# How the residual layer of a thermal imprint responds to temperature, load and geometry

## The question

I imprint a model resist, standing for a cyclic olefin copolymer, at 60 K above its glass transition temperature $T_g$. A layer of thickness $h$ remains under each protrusion of the stamp. I define its temperature sensitivity at fixed pressure and pressing time as

$$\sigma=-\frac{\partial\ln h}{\partial T}.$$

How do $h$ and $\sigma$ respond when I change one condition of the process? For each change I first predict sign and size by a scaling argument and then calculate them. All material parameters are assumed, so the numbers belong to the model.

## Premises

- A rigid, flat protrusion of width $w$ presses on a film of initial thickness $h_0\ll w$ on a rigid, parallel substrate. The protrusion is a long line, so the flow is planar.
- The film is an incompressible Newtonian continuum with viscosity $\eta$ independent of thickness. It does not slip at either wall. I use the lubrication equations, without inertia, capillarity or thermal expansion.
- The cavities beside the protrusion are vented and remain partly empty, so the excess pressure vanishes at both edges.
- The mean excess pressure $p$ under the protrusion and the uniform temperature $T$ are constant during the pressing time $t$. No flow occurs before or after that time.
- The viscosity follows the Williams–Landel–Ferry (WLF) law for $T\ge T_r$, with positive constants $C_1$ and $C_2$:

$$\log_{10}\frac{\eta}{\eta_r}=-\frac{C_1\theta}{C_2+\theta},\qquad \theta=T-T_r .$$

I take the reference temperature $T_r=T_g$, so $\eta_r$ is the viscosity at the glass transition.

## The squeeze law

Let $x$ run across the protrusion from its centre, let $z$ be the height above the substrate, and let $P(x)$ be the local excess pressure. The lubrication equation $\eta\,\partial_z^2u=\partial_xP$, with $u=0$ at $z=0$ and $z=h$, gives the velocity and the flux per unit length:

$$u=-\frac{\partial_xP}{2\eta}\,z(h-z),\qquad q=\int_0^h u\,dz=-\frac{h^3}{12\eta}\,\partial_xP .$$

Volume conservation and symmetry require $q=-x\dot h$. Integrating with $P(\pm w/2)=0$ and averaging over the width, I find

$$P=-\frac{6\eta\dot h}{h^3}\left(\frac{w^2}{4}-x^2\right),\qquad p=-\frac{\eta w^2\dot h}{h^3}.$$

At constant $p$ and $\eta$ the second relation integrates to $h^{-2}=h_0^{-2}+2pt/(\eta w^2)$. I write this with a dimensionless squeeze number $S$:

$$h=\frac{h_0}{\sqrt{1+S}},\qquad S=\frac{2pt\,h_0^2}{\eta w^2}.\tag{1}$$

By a long squeeze I mean the limit $S\to\infty$. To separate that limit from the rest, I factor the thickness as

$$h=h_\infty\sqrt f,\qquad h_\infty=w\sqrt{\frac{\eta}{2pt}},\qquad f=\frac{S}{1+S}=1-\frac{h^2}{h_0^2}.\tag{2}$$

The initial thickness has dropped out of $h_\infty$ and acts through $f$, which lies between 0 and 1.

## The temperature coefficient

With $D=C_2+T-T_r$, differentiation of the WLF law gives

$$\beta\equiv-\frac{d\ln\eta}{dT}=\frac{(\ln 10)\,C_1C_2}{D^2}.$$

Since $h_\infty\propto\eta^{1/2}$, a long squeeze at fixed pressure and time obeys

$$\boxed{\frac{d\ln h_\infty}{dT}=-\frac{\ln 10}{2}\,\frac{C_1C_2}{(C_2+T-T_r)^2}}\tag{3}$$

A hotter film ends thinner, and the fractional change per kelvin falls as $D^{-2}$. For finite $S$, I use $d\ln S/dT=\beta$ in (1) and obtain

$$\sigma=\tfrac12 f\beta .\tag{4}$$

I need two rules for finite changes, and I mark changed quantities with a prime. First, a temperature step $\Delta$ multiplies $S$ by $e^L$, where $L$ is the integral of $\beta$ over the step. With $\beta$ and $D$ taken at the starting temperature,

$$L=\frac{\beta\Delta}{1+\Delta/D},\qquad \Delta=\frac{L}{\beta-L/D}\quad(L<\beta D).\tag{5}$$

Second, any change that multiplies $S$ by $k$ changes $f$ by the factor

$$\frac{f'}{f}=\frac{k(1+S)}{1+kS}\approx1+\frac{1-1/k}{S},\tag{6}$$

where the last form is the expansion to first order in $1/S$ at fixed $k$.

## The baseline

I assume $C_1$ = 14, $C_2$ = 50 K and $\eta_r$ = 1 × 10¹² Pa s. The process conditions are $h_0$ = 200 nm, $w$ = 10 µm, $p$ = 5 MPa and $t$ = 300 s.

At $\theta$ = 60 K these give $D$ = 110 K, $\eta$ = 2.31 × 10⁴ Pa s and $\beta$ = 0.133 K⁻¹. The squeeze number is $S$ = 51.9, so $f$ = 0.981 and the residual layer is $h$ = 27.5 nm. The long-squeeze sensitivity $\beta/2$ is 6.66 % per kelvin, and (4) gives 6.53 % per kelvin. In absolute terms the layer thins by $h\sigma$ = 1.80 nm per kelvin.

Each change below starts from this baseline.

## Change 1: the temperature is off by 2 K

**Reasoning.** Warming lowers the viscosity and thins the layer, and cooling does the opposite. By (3), $\ln h$ should move by about 0.133 in either direction. Because $\beta$ is larger on the cold side, I expect cooling to have the larger effect.

**Calculation.** Equations (1) and (5) give $h'$ = 24.2 nm on the warm side and 31.4 nm on the cold side. The logarithm falls by 0.129 and rises by 0.133, respectively, so the asymmetry has the predicted sign.

Temperature enters through $T-T_g$. A resist whose $T_g$ is higher by 2 K, with the same $C_1$, $C_2$ and $\eta_r$ and at the same $T$, therefore gives the cold-side result.

I can also turn the question round and allow a fractional thickness error $\varepsilon$ of 10 % either way. Linearising (3) predicts a temperature window of total width $4\varepsilon/\beta$ = 3.00 K. To calculate its edges, I set $h'=(1\pm\varepsilon)h$ in (1), which requires

$$L_\pm=\ln\left[\frac1S\left(\frac{1+S}{(1\pm\varepsilon)^2}-1\right)\right].\tag{7}$$

By (5), the window extends from 1.44 K below the set point to 1.63 K above it. Its width is 3.08 K.

## Change 2: the set point rises by 20 K

**Reasoning.** At the same pressure and time, a long squeeze gives a layer thinner by the factor $e^{-L/2}$ = 0.324. The sensitivity should fall by the factor $(D/D')^2$ = 0.716. Since $S$ grows, $f$ moves toward 1, which should lift both ratios above these estimates.

**Calculation.** The squeeze number becomes 495 and the thickness 8.98 nm, a ratio of 0.327. The sensitivity becomes 4.76 % per kelvin, a ratio of 0.728. Both ratios lie above the estimates and below 1: the hotter process is less sensitive, and it also leaves a thinner layer.

## Change 3: the same rise, with the thickness held

**Reasoning.** To keep $h$, I shorten the pressing time in proportion to the viscosity. Then $S$ and $f$ are unchanged, and (4) makes the sensitivity ratio equal to $(D/D')^2$ for any $S$. The temperature window should widen by about the inverse factor, 1.40.

**Calculation.** The new time is $t'=te^{-L}$ = 31.5 s, and the sensitivity is 4.68 % per kelvin. The values $L_\pm$ in (7) are those of the baseline. Inserting them in (5) with $\beta'$ and $D'$ gives a window from 2.01 K below the new set point to 2.29 K above it. Its width is 4.30 K, or 1.40 times the baseline width, for the same residual layer and the same thickness tolerance.

## Change 4: the pressure doubles

**Reasoning.** By (2), $h$ should fall by about $1/\sqrt2$. Pressure does not appear in (3), so the fractional sensitivity responds through $f$ alone. With $k=2$, (6) predicts a relative rise in $\sigma$ of $1/(2S)$, or 0.963 %.

**Calculation.** The thickness is 19.5 nm, and $\sigma$ rises by 0.953 % of its value. The absolute sensitivity $h\sigma$ falls to 1.29 nm per kelvin. By (1) and (4), $h\sigma=\tfrac12\beta h_0S(1+S)^{-3/2}$, which at fixed $\beta$ and $h_0$ peaks at $S=2$. For $S>2$, as here, higher pressure thus reduces the error in nanometres caused by a small temperature offset, while it increases the fractional error.

Pressure and time enter (1) as the product $pt$, so doubling the time has the same effect. Setting $L=\ln2$ in (5) shows that warming by 5.46 K produces the same thickness as either doubling.

## Change 5: the protrusion is twice as wide

**Reasoning.** I keep the mean pressure fixed. Since $h_\infty\propto w$, the layer should be about twice as thick. The squeeze number falls to a quarter, and (6) with $k=1/4$ predicts a relative fall in $\sigma$ of $3/S$, or 5.78 %. The smaller $f$ should also hold the thickness ratio below 2.

**Calculation.** I find $S'$ = 13.0 and $h'$ = 53.5 nm, a ratio of 1.95. The sensitivity falls by 5.36 % of its value.

## Change 6: the initial film is twice as thick

**Reasoning.** The long-squeeze thickness does not contain $h_0$, so the whole response comes from $f$. Here $k=4$, and (6) predicts a relative rise in $\sigma$ of $3/(4S)$, or 1.44 %. Because $h\propto\sqrt f$, the thickness should rise by half as much, 0.722 %.

**Calculation.** The thickness becomes 27.7 nm, a rise of 0.716 %, and $\sigma$ rises by 1.44 % of its value. Doubling the coating thickness moves the residual layer less than the temperature error of Change 1 does.

## Change 7: the set point falls by 30 K

**Reasoning.** Equation (3) alone would multiply the sensitivity by 1.89. The same long-squeeze scaling would give a thickness of 429 nm, which exceeds $h_0$, so its premise cannot hold. Indeed, (5) gives $S'$ = 0.213, below 1.

I therefore reason from the opposite limit, in which the stamp has sunk little and the thickness stays near $h_0$. Since $f<S$, the sensitivity is bounded by $S'\beta'/2$, which is 2.69 % per kelvin. This is below the baseline value, so I predict a fall in sensitivity.

**Calculation.** The thickness is 182 nm and the sensitivity is 2.21 % per kelvin. The sensitivity has fallen, because most of the film is still under the protrusion.

Both heating and strong cooling lower $\sigma$, so it has a maximum in between. Taking the logarithmic derivative of (4), I get

$$\frac{d\ln\sigma}{dT}=\frac{\beta}{1+S}-\frac2D .\tag{8}$$

This vanishes where $\beta D=2(1+S)$. The left side of that condition falls with temperature and the right side rises, so there is a single root. It lies at $\theta^*$ = 47.0 K, where $h$ = 69.4 nm and $\sigma$ is 7.53 % per kelvin. The baseline and both temperatures of Change 1 lie above $\theta^*$.

The sensitivity $\sigma$ from (4) is plotted against $\theta$ at the baseline pressure of 5 MPa and at twice that pressure, with $t$ = 300 s, $w$ = 10 µm and $h_0$ = 200 nm held fixed. On the hot side both curves approach the long-squeeze limit $\beta/2$, while on the cold side they fall far below it because the stamp sinks little. The maximum lies between these regimes, at $\theta^*$ for the baseline pressure, and doubling the pressure raises it and moves it to a lower temperature.

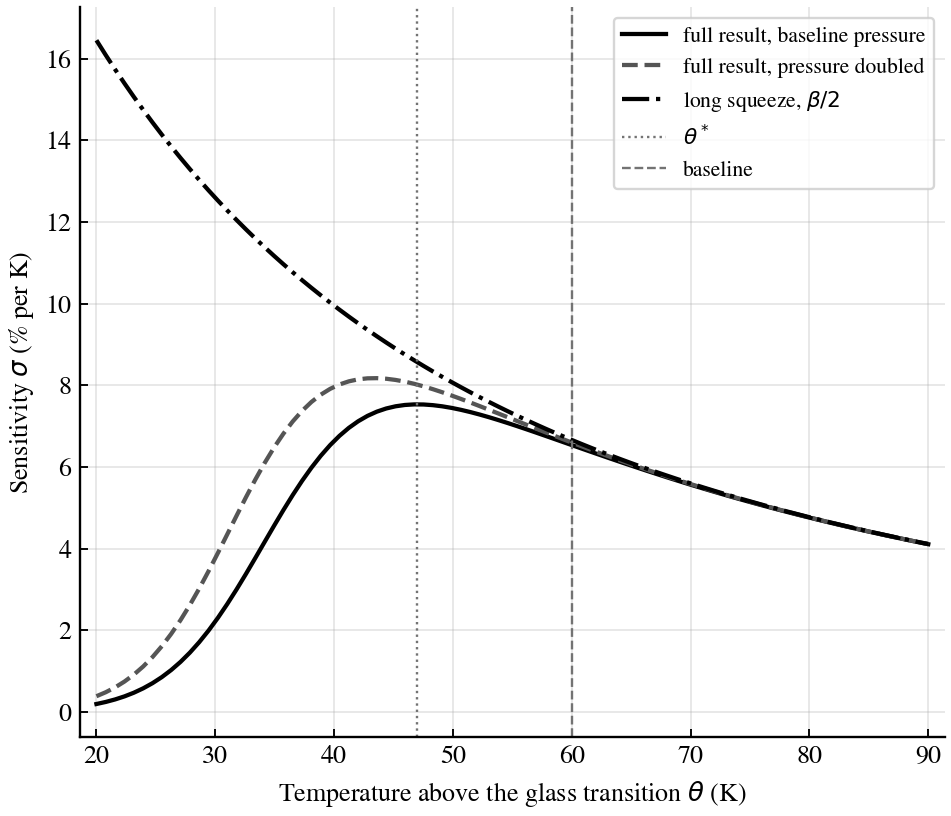

## The responses side by side

The long-squeeze columns use $f=1$ before and after the change. The full columns use (1) and (4).

| Change | $h'/h$, long squeeze | $h'/h$, full | $\sigma'/\sigma$, long squeeze | $\sigma'/\sigma$, full |
|---|---|---|---|---|
| Warmer by 2 K | 0.877 | 0.879 | 0.965 | 0.969 |
| Cooler by 2 K | 1.15 | 1.14 | 1.04 | 1.03 |
| Warmer by 20 K | 0.324 | 0.327 | 0.716 | 0.728 |
| Warmer by 20 K, time shortened | 1 | 1 | 0.716 | 0.716 |
| Pressure or time doubled | 0.707 | 0.710 | 1 | 1.01 |
| Width doubled | 2 | 1.95 | 1 | 0.946 |
| Initial thickness doubled | 1 | 1.01 | 1 | 1.01 |
| Cooler by 30 K | 15.6 | 6.61 | 1.89 | 0.339 |

Under my premises, the residual layer becomes less sensitive to temperature further above $T_r$ in three cases. In the long-squeeze limit, $\sigma$ falls as $(C_2+T-T_r)^{-2}$. When the time or pressure is reset to hold the thickness, it falls by the same law for any $S$. At fixed pressure and time with finite $S$, it falls wherever $\beta D<2(1+S)$, which for this model at the baseline pressure, time, width and initial thickness means more than 47.0 K above the glass transition.